# Lommel's integral, Dini series and carrier decay in a nanowire: limits and scaling

## 1. Model and dimensionless groups

Premises:

- The wire is an infinite p-type semiconductor cylinder of radius $R$, with no electric field inside.
- The excess electron density $n$ is small against the hole density. It diffuses with a constant coefficient $D$ and recombines in the bulk with a constant lifetime $\tau_b$.
- The surface absorbs a flux $Sn$, with a constant recombination velocity $S>0$.

Then

$$\partial_t n=D\nabla^2 n-\frac{n}{\tau_b},\qquad -D\,\partial_r n=Sn\quad\text{at } r=R. \tag{1}$$

The equation is linear, so the amplitude of $n$ drops out. The five quantities $R, D, S, \tau_b, t$ contain two dimensions, length and time. By Buckingham's theorem they form three independent groups:

$$h=\frac{SR}{D},\qquad \beta=\frac{R}{L},\qquad \theta=\frac{Dt}{R^2},\qquad L=\sqrt{D\tau_b}.$$

Here $h$ is the diffusion time $R^2/D$ divided by the surface time $R/S$, and $\beta^2$ is the diffusion time divided by $\tau_b$. The combination $s=h/\beta=SL/D$ is independent of the radius.

Put $x=r/R$ and $n\propto e^{-t/\tau_b}u$, with $u$ uniform along the axis. In the scaled variables

$$\partial_\theta u=\nabla^2u,\qquad \partial_xu+hu=0\quad\text{at } x=1.$$

The separated solutions regular on the axis are $J_\nu(ax)\,e^{\pm i\nu\varphi}e^{-a^2\theta}$, with azimuth $\varphi$ and $\nu=0,1,2,\dots$ The surface condition becomes the Dini equation

$$aJ_\nu'(a)+hJ_\nu(a)=0. \tag{2}$$

Conventions: a prime is the derivative with respect to the argument. The positive roots of (2) are $a_1<a_2<\dots$, and $\lambda_k=a_k^2$. The $k$th positive zero of $J_\nu$ is $j_{\nu,k}$, and $j\equiv j_{0,1}$ = 2.4048. Mode $k$ decays at the rate

$$\frac1{\tau_k}=\frac1{\tau_b}+\frac{D\lambda_k}{R^2}=\frac{D}{R^2}\left[\beta^2+\lambda_k(h)\right]. \tag{3}$$

## 2. Lommel's integral and the two expansions

Take real $\nu\ge0$ and $a,b>0$. The function $y_a=J_\nu(ax)$ obeys

$$(xy_a')'+\left(a^2x-\frac{\nu^2}{x}\right)y_a=0.$$

Multiply by $y_b$, subtract the same expression with $a$ and $b$ exchanged, and integrate. The boundary term at $x=0$ vanishes, leaving

$$(a^2-b^2)\int_0^1xJ_\nu(ax)J_\nu(bx)\,dx=bJ_\nu(a)J_\nu'(b)-aJ_\nu'(a)J_\nu(b). \tag{4}$$

The right side is zero when $a$ and $b$ both solve (2) with the same $h$, or are both zeros of $J_\nu$. Distinct modes are therefore orthogonal with weight $x$.

Differentiate (4) with respect to $b$ at $b=a$. The left side gives $-2a$ times the integral. The right side gives $J_\nu(J_\nu'+aJ_\nu'')-aJ_\nu'^2$, and Bessel's equation gives $J_\nu'+aJ_\nu''=-(a-\nu^2/a)J_\nu$. The result is **Lommel's integral**:

$$N(a)\equiv\int_0^1xJ_\nu(ax)^2dx=\frac12\left[J_\nu'(a)^2+\left(1-\frac{\nu^2}{a^2}\right)J_\nu(a)^2\right]. \tag{5}$$

At a zero of $J_\nu$, the recurrence $J_\nu'=(\nu/a)J_\nu-J_{\nu+1}$ gives $J_\nu'=-J_{\nu+1}$. At a root of (2), $J_\nu'=-hJ_\nu/a$. The two norms are

$$N_k^{\rm FB}=\tfrac12J_{\nu+1}(j_{\nu,k})^2,\qquad N_k^{\rm Dini}=\frac{a_k^2+h^2-\nu^2}{2a_k^2}\,J_\nu(a_k)^2. \tag{6}$$

The eigenvalue problem is self-adjoint, so its eigenvalues are real. Multiplying the differential equation by a real eigenfunction $y$ and integrating gives

$$\lambda\int_0^1xy^2dx=\int_0^1\left(xy'^2+\frac{\nu^2y^2}{x}\right)dx+h\,y(1)^2,$$

so every eigenvalue is positive for $h>0$. By the Sturm–Liouville completeness theorem, any $f$ with finite $\int_0^1x|f|^2dx$ has the expansion

$$f(x)=\sum_kc_kJ_\nu(a_kx),\qquad c_k=\frac1{N_k}\int_0^1xf(x)J_\nu(a_kx)\,dx, \tag{7}$$

convergent in the mean with weight $x$. With the roots of (2) this is the **Dini series**. With $a_k=j_{\nu,k}$, the case $h=\infty$, it is the **Fourier–Bessel series**. For $\nu=h=0$ the constant function is an eigenfunction with $a=0$ and norm $1/2$, and it must be included.

### Motion of the roots

In (4), let $a$ solve (2) at $h$ and let $b$ solve it at $h+dh$. The right side equals $-J_\nu(a)J_\nu(b)\,dh$. Hence $d\lambda/dh=J_\nu(a)^2/N$, and (6) gives

$$\frac{d\lambda}{dh}=\frac{2\lambda}{\lambda+h^2-\nu^2}. \tag{8}$$

Since $N>0$, each root rises with $h$. For $\nu=0$, $a_k$ runs from $j_{1,k-1}$ at $h=0$ (with $j_{1,0}\equiv0$) to $j_{0,k}$ at $h=\infty$.

## 3. Decay after uniform excitation

Take $u=1$ at $\theta=0$. This state has no angular dependence, so $\nu=0$ from here on unless $\nu$ is written, and (2) reads $aJ_1(a)=hJ_0(a)$. With $\int_0^1xJ_0(ax)\,dx=J_1(a)/a$, equations (6) and (7) give

$$c_k=\frac{2h}{(\lambda_k+h^2)J_0(a_k)}.$$

Write $\langle f\rangle=2\int_0^1xf\,dx$ for the average over the cross-section. The surviving fraction of carriers is $e^{-t/\tau_b}M(\theta)$, where

$$M(\theta)=\langle u\rangle=\sum_kw_ke^{-\lambda_k\theta},\qquad w_k=2c_k^2N_k=\frac{4h^2}{\lambda_k(\lambda_k+h^2)}. \tag{9}$$

The weights are positive, and Parseval's identity gives $\sum_kw_k=1$.

The Laplace transform in $\theta$, with variable $p=q^2$, obeys $p\hat u-1=\nabla^2\hat u$. Its regular solution is $\hat u=1/p+AI_0(qx)$, with $I_\nu$ the modified Bessel function. The surface condition fixes $A=-h/[p(qI_1+hI_0)]$. Averaging gives

$$\hat M(p)=\sum_k\frac{w_k}{p+\lambda_k}=\frac1p\left[1-\frac{2h}{q\,[\,q+hI_0(q)/I_1(q)\,]}\right]. \tag{10}$$

The time integral $v=\int_0^\infty u\,d\theta$ solves $\nabla^2v=-1$ with the same surface condition, so

$$v=\frac{1-x^2}{4}+\frac1{2h}.$$

Its Dini coefficients are $c_k/\lambda_k$. The averages of $v$ and $v^2$ then give two sum rules:

$$m_1\equiv\sum_k\frac{w_k}{\lambda_k}=\frac1{2h}+\frac18,\qquad m_2\equiv\sum_k\frac{w_k}{\lambda_k^2}=m_1^2+\frac1{192}. \tag{11}$$

Two surface times follow. The first belongs to the slowest mode, and the second is the mean survival time without bulk recombination:

$$\tau_s=\frac{R^2}{D\lambda_1},\qquad \tau_m=\frac{R^2}{D}\,m_1=\frac{R}{2S}+\frac{R^2}{8D}.$$

## 4. The surface parameter $h$

### Small $h$: loss limited by the surface reaction

The function $aJ_1(a)-hJ_0(a)$ is analytic in $\lambda$ and equals $\lambda/2-h$ to first order. By the implicit function theorem, $\lambda_1$ is a power series $2h+g_2h^2+g_3h^3+\dots$

Insert this in (8), written as $(\lambda+h^2)\,d\lambda/dh=2\lambda$. Order $h^2$ gives $4g_2+2=0$. Order $h^3$ gives $6g_3+2g_2(g_2+1)=0$. Thus

$$\lambda_1=2h-\frac{h^2}{2}+\frac{h^3}{12}+O(h^4), \tag{12}$$

$$\frac1{\tau_1}=\frac1{\tau_b}+\frac{2S}{R}\left[1-\frac h4+O(h^2)\right].$$

The leading surface rate is $S$ times the ratio $2/R$ of surface to volume. Diffusion enters through the correction: the profile $J_0(a_1x)=1-hx^2/2+O(h^2)$ is lower at the surface than its average by the fraction $h/4$.

From (12), $\lambda_1(\lambda_1+h^2)=4h^2[1+h^2/48+O(h^3)]$, so

$$w_1=1-\frac{h^2}{48}+O(h^3). \tag{13}$$

For $k\ge2$, (8) gives $d\lambda_k/dh=2+O(h^2)$. Therefore

$$\lambda_k=j_{1,k-1}^2+2h+O(h^3),\qquad w_k\simeq\frac{4h^2}{j_{1,k-1}^4}.$$

To first order every $\nu=0$ mode gains the same rate $2S/R$. The higher modes decay on the diffusion time $R^2/D$ and carry a weight of order $h^2$.

### Large $h$: loss limited by diffusion

Put $\epsilon=1/h$. For any $\nu$, (8) becomes

$$\frac{d\ln a}{d\epsilon}=-\frac1{1+\epsilon^2(a^2-\nu^2)}=-1+\epsilon^2(j_{\nu,k}^2-\nu^2)+O(\epsilon^3).$$

Integrate from $a=j_{\nu,k}$ at $\epsilon=0$:

$$a_k=j_{\nu,k}\exp\left[-\frac1h+\frac{j_{\nu,k}^2-\nu^2}{3h^3}+O(h^{-4})\right]. \tag{14}$$

For the slowest mode,

$$\lambda_1=j^2e^{-2/h}\left[1+O(h^{-3})\right],\qquad w_1=\frac4{j^2}\left[1+\frac2h+O(h^{-2})\right]. \tag{15}$$

To first order in $1/h$ this gives $\tau_s=(R+D/S)^2/(j^2D)$. The wire decays like a perfectly absorbing cylinder whose radius is larger by $D/S$.

The weights tend to the Fourier–Bessel values $4/j_{0,k}^2$. The first is 0.692, so the higher modes keep a finite share of the carriers.

### Crossovers in $h$

The leading forms $\lambda_1=2h$ and $\lambda_1=j^2$ intersect at $h=j^2/2$ = 2.89. The two terms of $\tau_m$ are equal at $h=4$.

A local measure is the logarithmic slope, which (8) gives in closed form:

$$\sigma\equiv\frac{d\ln\lambda_1}{d\ln h}=\frac{2h}{\lambda_1+h^2}. \tag{16}$$

Its limits are $\sigma=1-h/4+O(h^2)$ and $\sigma=(2/h)[1-j^2/h^2+O(h^{-3})]$. It fixes all three scaling exponents of the surface time:

$$d\ln\tau_s=(2-\sigma)\,d\ln R-\sigma\,d\ln S-(1-\sigma)\,d\ln D.$$

So $\tau_s$ passes from $R/(2S)$ to $R^2/(j^2D)$. The midpoint $\sigma=1/2$, where locally $\tau_s\propto R^{3/2}(SD)^{-1/2}$, lies at $h_{1/2}$ = 2.92.

Each mode has its own crossover. By (8),

$$\frac{da_k}{d\ln h}=\frac{a_kh}{a_k^2+h^2}\le\frac12,$$

with equality at $h=a_k$. By (9), $w_k\simeq4/a_k^2$ for $a_k\ll h$ and $w_k\simeq4h^2/a_k^4$ for $a_k\gg h$. At any finite $h$ the tail of the Dini series thus falls faster than that of the Fourier–Bessel series.

### Bounds for all $h>0$

The sum $m_1$ is a weighted mean of the $1/\lambda_k$, so $m_1<1/\lambda_1$.

For an upper bound, consider $J_0(a)-(a/h)J_1(a)$. As a function of $\lambda$ it is entire of order $1/2$, equals 1 at the origin and has simple zeros at the $\lambda_k$. Hadamard's theorem makes it $\prod_k(1-\lambda/\lambda_k)$. The terms linear in $\lambda$ give $\sum_k1/\lambda_k=1/(2h)+1/4$, which exceeds $1/\lambda_1$. Together,

$$\frac{R}{2S}+\frac{R^2}{8D}<\tau_s<\frac{R}{2S}+\frac{R^2}{4D}. \tag{17}$$

The upper bound says $\lambda_1>4h/(2+h)$, whence $\lambda_1+h^2>2h$ and $0<\sigma<1$. The exponent of $R$ in $\tau_s$ therefore lies between 1 and 2.

The bounds (17) enclose the surface time through the whole crossover, as the plot of $D\tau_s/R^2=1/\lambda_1$ against $h$ shows. The exact curve, from the first root of (2), follows the lower bound at small $h$ and levels off between the two bounds at $1/j^2$ = 0.173 at large $h$. The leading forms $1/(2h)$ and $1/j^2$ are least accurate where they meet, close to $h_{1/2}$, and there the exact time exceeds them by a factor of about 1.8.

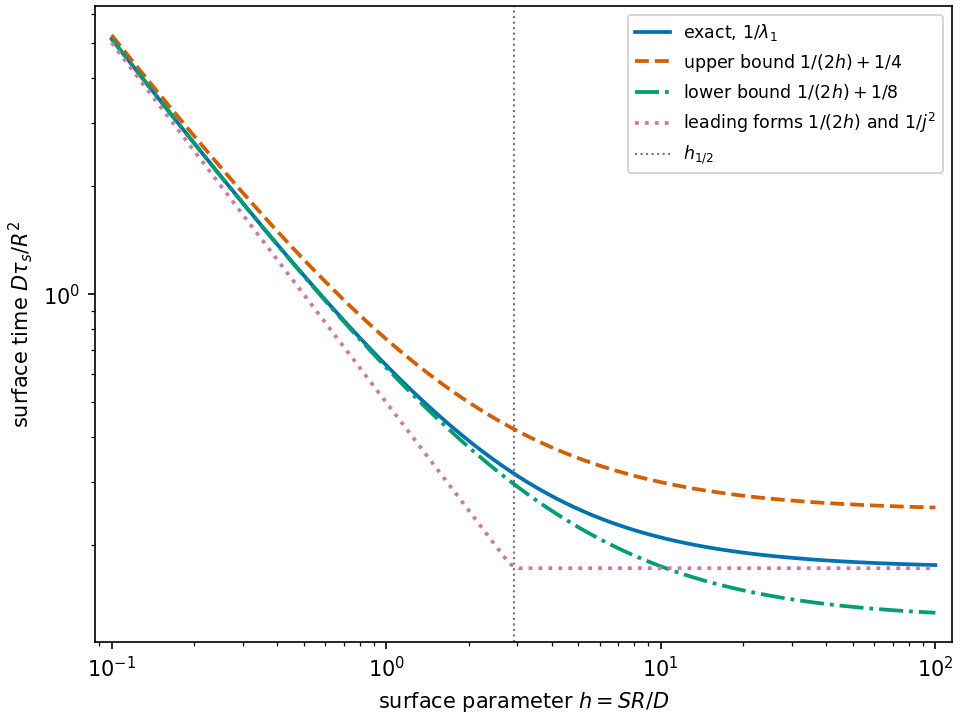

## 5. The time parameter $\theta$

### Short times

For large $q$, $I_0/I_1=1+1/(2q)+O(q^{-2})$. This holds uniformly in any closed sector of $p$ that excludes the negative real axis, where the poles of (10) lie. Watson's lemma for loop integrals then allows inversion term by term, with $q^{-m}\to\theta^{m/2-1}/\Gamma(m/2)$.

At fixed finite $h$,

$$\hat M=\frac1{q^2}-\frac{2h}{q^4}\left[1-\frac hq+\frac{h^2-h/2}{q^2}+O(q^{-3})\right],$$

$$M=1-2h\theta+\frac{8h^2}{3\sqrt\pi}\,\theta^{3/2}-h^2\left(h-\tfrac12\right)\theta^2+O(\theta^{5/2}). \tag{18}$$

The successive terms decrease for $\theta\ll\min(1,h^{-2})$. The initial surface loss rate is $2S/R$ at every finite $h$, because the surface density starts at its bulk value.

At $h=\infty$, (10) gives $\hat M=q^{-2}-2q^{-3}+q^{-4}+O(q^{-5})$, and

$$M=1-4\sqrt{\theta/\pi}+\theta+O(\theta^{3/2}). \tag{19}$$

The square root is the loss from a surface layer of thickness of order $\sqrt{Dt}$. The term $+\theta$ is the correction for curvature. Equations (18) and (19) start with different powers, so the loss rate depends on the order of the limits $h\to\infty$ and $\theta\to0$.

To join them, let $h\to\infty$ at fixed $z=h\sqrt\theta=S\sqrt{t/D}$. Then $q$ is of order $h$, $I_0/I_1\to1$, and the transform of $1-M$ becomes $2h/[q^3(q+h)]$. Use the pair $1/[q(q+h)]\to e^{z^2}\operatorname{erfc}z$ and integrate once in $\theta$:

$$1-M\simeq\frac2h\left[e^{z^2}\operatorname{erfc}z-1+\frac{2z}{\sqrt\pi}\right]. \tag{20}$$

This gives $2h\theta$ for $z\ll1$ and $4\sqrt{\theta/\pi}-2/h$ for $z\gg1$. The two leading terms cross at $z=2/\sqrt\pi$, that is at

$$t_c=\frac{4D}{\pi S^2}.$$

This time is independent of $R$. The square-root law occupies the window $D/S^2\ll t\ll R^2/D$, which requires $h\gg1$.

### Long times

Factor the slowest mode out of (9). Since $\lambda_k\ge\lambda_2$ for $k\ge2$,

$$M=w_1e^{-\lambda_1\theta}(1+\rho),\qquad 0<\rho\le\frac{1-w_1}{w_1}\,e^{-(\lambda_2-\lambda_1)\theta}.$$

The decay is a single exponential within a relative tolerance $\delta$ for $\theta\ge\theta_\delta$, where

$$\theta_\delta=\max\left[0,\ \frac1{\lambda_2-\lambda_1}\ln\frac{1-w_1}{\delta\,w_1}\right]. \tag{21}$$

By (13), for small $\delta$ the tolerance is met from the start when $h$ is below about $\sqrt{48\delta}$.

The table uses $\delta$ = 0.01. The limiting form of $\lambda_1$ is (12) in the first two rows and (15) in the last two.

| $h$ | $\lambda_1$ | limiting form | $\lambda_2$ | $w_1$ | $\theta_\delta$ |
|---|---|---|---|---|---|
| 0.100 | 0.1951 | 0.1951 | 14.88 | 0.9998 | 0 |
| 1 | 1.577 | 1.583 | 16.64 | 0.9843 | 0.0311 |
| 10 | 4.750 | 4.735 | 25.33 | 0.8039 | 0.155 |
| 100 | 5.669 | 5.669 | 29.87 | 0.7052 | 0.154 |

## 6. The bulk parameter $\beta$

Add to (1) a uniform, constant generation rate $G$ per volume. By superposition, the steady mean density is $G\tau_{\rm eff}$ with $\tau_{\rm eff}=\int_0^\infty e^{-t/\tau_b}M\,dt=(R^2/D)\hat M(\beta^2)$. From (10),

$$\frac{\tau_{\rm eff}}{\tau_b}=1-\frac{2h}{\beta\,[\,\beta+hI_0(\beta)/I_1(\beta)\,]}. \tag{22}$$

The series form of (10) says $\tau_{\rm eff}=\sum_kw_k\tau_k$. The steady-state lifetime is therefore shorter than the decay time $\tau_1$.

### Thin wire, $\beta\to0$ at fixed $h$

For $\beta^2<\lambda_1$ the series expands as $\hat M=m_1-m_2\beta^2+O(\beta^4)$. Invert it and use (11), which gives $m_2/m_1^2=1+h^2/[3(h+4)^2]$:

$$\frac1{\tau_{\rm eff}}=\frac1{\tau_m}+\frac1{\tau_b}\left[1+\frac{h^2}{3(h+4)^2}+O(\beta^2)\right]. \tag{23}$$

Bulk and surface rates add mode by mode in (3). In the steady state the bulk rate carries an extra factor, which rises from 1 at small $h$ to $4/3$ at large $h$.

### Thick wire, $\beta\to\infty$ at fixed $s$

Insert $I_0/I_1=1+1/(2\beta)+O(\beta^{-2})$ in (22):

$$\frac{\tau_{\rm eff}}{\tau_b}=1-\frac{2\eta}{\beta}+\frac{\eta^2}{\beta^2}+O(\beta^{-3}),\qquad \eta=\frac{s}{1+s}=\frac{S}{S+D/L}. \tag{24}$$

To first order the surface removes the carriers of a layer of thickness $\eta L$. This thickness is $S\tau_b$ for $s\ll1$ and $L$ for $s\gg1$, with the crossover at $S=D/L$.

By (3), $\tau_1/\tau_b=1-\lambda_1/\beta^2+O(\beta^{-4})$. The decay time approaches $\tau_b$ as $R^{-2}$, whereas the steady-state lifetime approaches it as $R^{-1}$.

### Crossover between surface and bulk

The two rates in $1/\tau_1$ are equal when $a_1=\beta$. With $h=s\beta$, (2) becomes

$$\frac{J_1(\beta_\times)}{J_0(\beta_\times)}=s,\qquad 0<\beta_\times<j. \tag{25}$$

Since $\tau_s$ rises with $R$, the surface rate is the larger one below the radius $R_\times=\beta_\times L$.

For small $s$, use $J_1/J_0=(\beta/2)(1+\beta^2/8+\dots)$. For large $s$, use $J_1/J_0\simeq1/(j-\beta)$. Then

$$R_\times\simeq2S\tau_b\left(1-\frac{s^2}{2}\right)\quad(s\ll1),\qquad R_\times\simeq jL-\frac DS\quad(s\gg1). \tag{26}$$

Equations (3) and (16) give the sensitivity of the decay time to the surface:

$$\chi\equiv-\frac{\partial\ln\tau_1}{\partial\ln S}=\frac{\sigma\lambda_1}{\lambda_1+\beta^2}. \tag{27}$$

With $R$, $D$ and $\tau_b$ known, a small relative error in $\tau_1$ is multiplied by $1/\chi$ in the inferred $S$. The sensitivity is near 1 in the window $R/(2\tau_b)\ll S\ll D/R$, that is $\beta^2/2\ll h\ll1$, which requires $\beta\ll1$. For such a thin wire, (3) gives $\tau_1\simeq\tau_b$ far below the window and $\tau_1\simeq R^2/(j^2D)$ far above it.

## 7. Numbers for a model silicon nanowire

Take $R$ = 100 nm, with the assumed parameters $D$ = 10 cm²/s and $\tau_b$ = 100 ns. The table uses the assumed values $S$ = 10, 10³, 10⁵ and 10⁶ cm/s. All results below belong to this model.

The derived scales are:

- diffusion length $L$ = 10 µm, so that $\beta$ = 0.0100;
- diffusion time $R^2/D$ = 10 ps;
- velocities $D/L$ = 10000 cm/s and $D/R$ = 1.00 × 10⁶ cm/s.

The first four rows vary $S$ in the nanowire. The last three enlarge the radius at the highest $S$. The entries come from (2), (3), (16), (22) and (27).

| $R$ (µm) | $S$ (cm/s) | $h$ | $\beta$ | $\tau_1$ (ns) | $\tau_{\rm eff}$ (ns) | $\sigma$ | $\chi$ |
|---|---|---|---|---|---|---|---|
| 0.100 | 10 | 1.00 × 10⁻⁵ | 0.0100 | 83.3 | 83.3 | 1.00 | 0.167 |
| 0.100 | 10³ | 0.00100 | 0.0100 | 4.76 | 4.76 | 1.00 | 0.952 |
| 0.100 | 10⁵ | 0.100 | 0.0100 | 0.0512 | 0.0512 | 0.975 | 0.975 |
| 0.100 | 10⁶ | 1 | 0.0100 | 0.00634 | 0.00625 | 0.776 | 0.776 |
| 1 | 10⁶ | 10 | 0.100 | 0.210 | 0.175 | 0.191 | 0.191 |
| 10 | 10⁶ | 100 | 1 | 15.0 | 11.1 | 0.0200 | 0.0170 |
| 100 | 10⁶ | 1000 | 10 | 94.5 | 81.2 | 0.00200 | 1.09 × 10⁻⁴ |

**Window of the nanowire.** By (25), surface and bulk rates are equal at $S$ = 50.0 cm/s. The midpoint $h_{1/2}$ is reached at $S$ = 2.92 × 10⁶ cm/s. The first row lies below this window and the next three lie inside it. For small $\beta$ the ratio of the two limits is $2h_{1/2}/\beta^2$, so the window widens as $R^{-2}$ when the wire is thinned.

**Leading correction.** In the third row the surface rate is below $2S/R$ by 2.46 %, against the first-order value $h/4$ = 2.50 %. In the fourth row the deficit is 21.2 %. There (17) confines $\tau_s$ between 6.25 ps and 7.50 ps, and the root gives 6.34 ps.

**Crossover radius.** For $S$ = 10³ cm/s, $s$ = 0.100 and (25) gives $R_\times$ = 1.990 µm, against $2S\tau_b$ = 2.000 µm. For $S$ = 10⁶ cm/s, $s$ = 100 and $R_\times$ = 23.95 µm, against $jL$ = 24.05 µm.

**Time regimes.** The nanowire of the fourth row decays as a single exponential, within the tolerance $\delta$, after 0.311 ps. In the sixth row the linear surface loss gives way to the square-root law near $t_c$ = 12.7 ps, and (21) guarantees a single exponential after 15.4 ns.

**Thick limit.** In the last row, (24) gives $\tau_{\rm eff}$ = 81.18 ns, against 81.21 ns from (22). The surface shortens the steady-state lifetime by 18.8 % and the decay time by 5.46 %.